QUESTION: How does the best phase margin of a charge-pump loop scale when C₁ is a MOS capacitor?

My phase-locked loop has a charge pump driving a series R–C₁ branch, with C₂ in parallel. C₁ is a MOS capacitor, and its capacitance falls when the control voltage is low. With b = 1 + C₁/C₂, I have the result that the largest phase margin is arctan[(b − 1)/(2√b)], reached when the crossover is at √b/(RC₁). Where does this come from, how does the margin behave when each parameter is very small or very large, and what happens to a loop tuned at high control voltage when it locks at a low one?

ANSWER

The formula is the maximum over crossover frequency for a fixed filter. When C₁ falls, the crossover leaves its best place and the maximum itself drops. Near the tuned point, the second effect is the one that counts at first order.

1. Model and dimensionless groups

Average the pump current over reference periods and linearise about lock. A phase error φ then gives a current Iφ/(2π), where I is the pump current. The oscillator gain is F in Hz/V, or 2πF in rad/(s·V), and the divider ratio is N. C₁ means the small-signal capacitance dQ/dV at the locked control voltage. R, C₂, I, F and N do not depend on that voltage.

The filter admittance is sC₂ + sC₁/(1 + sRC₁). With τ = RC₁, its inverse is

Z(s) = (1 + sτ) / [s(C₁ + C₂)(1 + sτ/b)].

The loop gain, with negative feedback so that the closed loop has the denominator 1 + L, is

L(s) = K Z(s)/s,  K = IF/N.

K has the unit F/s². The four quantities K, R, C₁, C₂ contain two independent dimensions, capacitance and time, so two dimensionless groups remain:

b = 1 + C₁/C₂,  g = Kτ²/(C₁ + C₂).

Let x = ωτ at the crossover, where |L| = 1. That condition reads

g = x² √[(1 + x²/b²)/(1 + x²)].  (A)

Its logarithmic slope is d ln g/d ln x = 2 − x²/(1 + x²) + x²/(b² + x²), which exceeds 1. Each g therefore has one crossover x. The phase margin, PM = π + arg L, is

PM = arctan x − arctan(x/b).  (B)

2. The maximum, and a mirror symmetry

The tangent of (B) is (b − 1)x/(b + x²). Put x = √b eᵘ:

tan PM = (b − 1)/(2√b cosh u).

Since cosh u ≥ 1, with equality at u = 0, the ceiling is

M(b) = arctan[(b − 1)/(2√b)],  at ωc = √b/(RC₁).

Equation (A) at x = √b gives g = √b, so the pump must satisfy K = √b (C₁ + C₂)/(RC₁)².

Replacing x by b/x leaves (B) unchanged and turns g into b/g in (A). Hence PM(g, b) = PM(b/g, b): too much gain by some factor costs the same margin as too little by that factor.

For small mistuning, the slope of (A) at x = √b gives u ≈ [(b + 1)/(b + 3)] ln(g/√b). Expanding the cosh then gives

PM ≈ M − [√b (b − 1)/(b + 3)²] ln²(g/√b).

3. Small and large K or R

At fixed capacitors, b is constant and g ∝ KR².

Small g. Equation (A) gives x ≈ √g [1 + (g/4)(1 − 1/b²)]. Put this into the cubic expansion of (B):

PM ≈ √g (1 − 1/b) [1 − g(1/12 + 1/(3b) + 7/(12b²))],  g ≪ 1.

The margin grows as √K and as R.

Large g. The mirror rule g → b/g gives, with no new calculation,

PM ≈ [(b − 1)/√(gb)] [1 − (b² + 4b + 7)/(12gb)],  g ≫ b.

The margin now falls as 1/√K and as 1/R.

Between them. If b ≫ 1, there is a range 1 ≪ g ≪ b in which x ≈ g and

PM ≈ π/2 − 1/g − g/b.

The first loss comes from a zero that is too close to the crossover, the second from the pole. They are equal at g = √b, and their sum there is 2/√b.

Crossovers. The leading forms of x are √g, g and √(gb). Neighbouring forms meet at g = 1 and at g = b, and the best point √b is the geometric mean of the two.

4. Small and large b at the best tuning

Let m = C₁/C₂ = b − 1, and retune K so that g = √b.

m ≪ 1: M ≈ (m/2)(1 − m/2).
b ≫ 1: M ≈ π/2 − 2/√b + 2/(3b√b).

The second line follows from M = π/2 − 2 arctan(1/√b). Take as the crossover the point where M is half its limit π/2. Then (b − 1)/(2√b) = 1, so b = 3 + 2√2 and C₁/C₂ = 4.83.

5. C₁ alone changes

This is the MOS-capacitor case: K, R and C₂ stay put. The fixed group is κ = KR²C₂, and

g = κm²/(1 + m).

Small C₁. Insert this g and b = 1 + m into the small-g result. The correction in g is of order m², so to first order in m

PM ≈ √κ m² (1 − 3m/2).

The margin vanishes as C₁².

Large C₁. Use v = ωRC₂ = x/m. In the limit, the filter is R in parallel with C₂, and |L| = 1 becomes v√(1 + v²) = κ. Its solution v₀ obeys

v₀² = [√(1 + 4κ²) − 1]/2.

At order 1/m, equation (A) becomes v√(1 + v²) = κ[1 − 1/(m(1 + v²))], which shifts ln v by −1/[m(1 + 2v₀²)]. Adding the direct 1/m terms of (B) gives

PM ≈ π/2 − arctan v₀ − 1/[m v₀(1 + 2v₀²)].

The leading small-C₁ and large-C₁ forms meet at m = √[(π/2 − arctan v₀)/√κ].

Near the tuned point. PM is stationary in x there, so a small change of C₁ acts through b alone. From dM/db = 1/[√b(b + 1)],

dPM/d ln C₁ = (b − 1)/[√b(b + 1)] > 0.

So the tuned point is no maximum with respect to C₁. A larger C₁ would still raise the margin, and a smaller one lowers it at first order.

6. C₂ alone changes

Now K, R and C₁ stay put. The fixed group is q = KR²C₁.

Small C₂. At C₂ = 0, equation (A) reads x⁴ = q²(1 + x²), so x₀² = [q² + q√(q² + 4)]/2. For δ = C₂/C₁ ≪ 1, g drops by the fraction δ. This shifts ln x by −δ(1 + x₀²)/(2 + x₀²), while the pole takes a further phase δx₀. Together,

PM ≈ arctan x₀ − δ x₀(3 + x₀²)/(2 + x₀²).

Large C₂. Here g = qm/(1 + m) is small, and the small-g result gives

PM ≈ √q m^(3/2) [1 − (3/2 + q)m].

The margin vanishes as C₂^(−3/2). The leading forms meet at C₂ = C₁(√q/arctan x₀)^(2/3).

7. Numbers for a model loop

All component values here are assumed: C₁ = 150 pF at high control voltage, falling through 100 and 50 pF to 25 pF; C₂ = 10 pF; R = 4 kΩ; F = 0.5 GHz/V; N = 40. The results belong to this model.

Tuning at the largest C₁ requires I = 0.142 mA. With that current held fixed, solving (A) at each capacitance gives:

C₁ (pF) | b | ceiling M (°) | g/√b | ωc (rad/s) | actual PM (°)
150 | 16 | 61.9 | 1 | 6.67 × 10⁶ | 61.9
100 | 11 | 56.4 | 0.780 | 6.70 × 10⁶ | 55.8
50 | 6 | 45.6 | 0.484 | 7.07 × 10⁶ | 41.5
25 | 3.50 | 33.7 | 0.272 | 7.96 × 10⁶ | 25.7

Down the table, the crossover frequency rises while the margin falls. At the tuned point, a fall of C₁ by one percent costs 0.126°.

Where this loop sits among the regimes:

– Pump current, at the largest C₁: g = 1 at 0.0356 mA and g = b at 0.569 mA.
– C₁: the two leading forms of section 5 meet at 15.6 pF, below every capacitance in the table. The large-C₁ formula with its correction gives 62.6° at 150 pF and 38.4° at 50 pF, to be compared with the table.
– C₂, at the largest C₁: the two leading forms of section 6 meet at 200 pF.

8. What retuning can and cannot recover

Suppose the pump is tuned at C₁ = 50 pF instead. The current becomes 0.294 mA. The margin at that capacitance rises from 41.5° to its ceiling of 45.6°, and the margin at 150 pF drops from 61.9° to 57.2°. Changing I or R cannot pass the ceiling, because b contains neither.

How much of the margin lost at low C₁ can a new pump current recover? The phase margin is plotted against C₁ for the currents 0.142 mA and 0.294 mA, tuned at 150 pF and 50 pF, together with the ceiling M; C₂ = 10 pF, R = 4 kΩ, F and N are held fixed. Each margin curve touches the ceiling only at the capacitance where its pump was tuned, and the ceiling itself falls as C₁ falls.

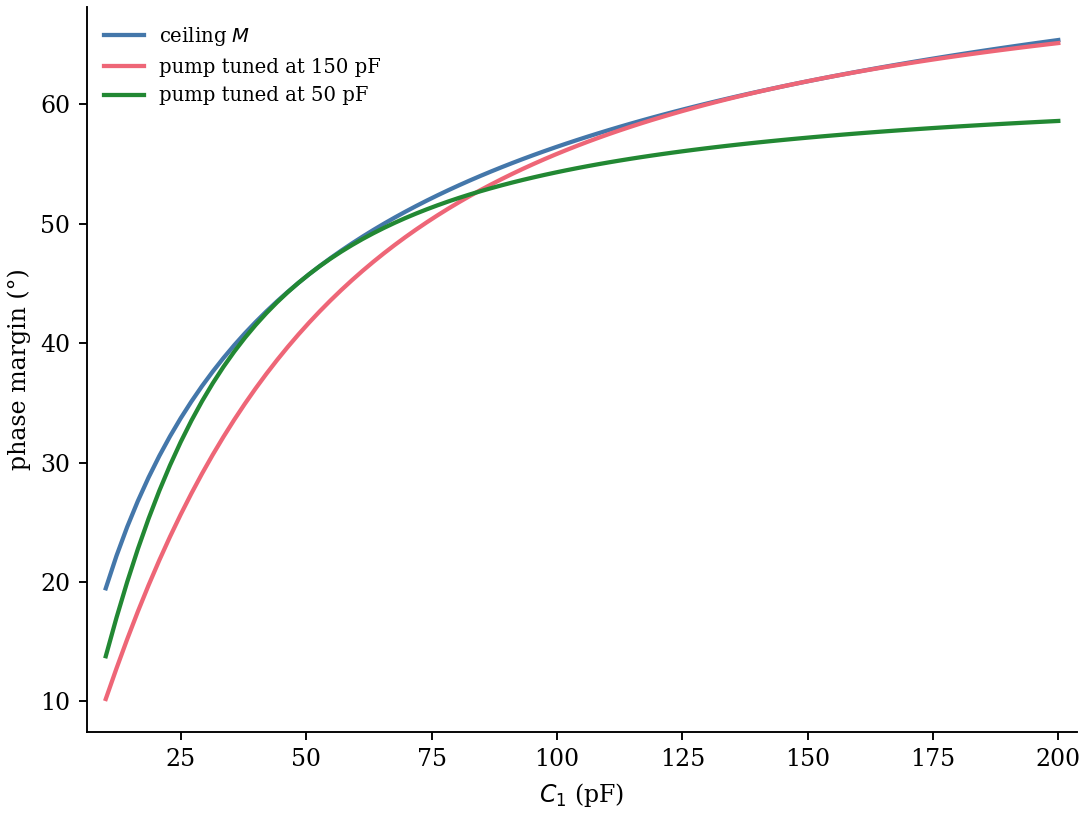

A higher ceiling at a given C₁ needs a smaller C₂. Inverting M(b) gives

b = (1 + sin M)/(1 − sin M),  C₂ = C₁/(b − 1).

For a required margin of 60° at C₁ = 50 pF, this means C₂ = 3.87 pF, with the current reset to 0.402 mA so that g = √b there. With the same components, the margin at C₁ = 150 pF is 69.0°.

The scaling rule for the voltage-dependent capacitor is therefore to set C₂ from the smallest C₁ at which the required margin must be met, and then to set K = √b (C₁ + C₂)/(RC₁)² at that same C₁.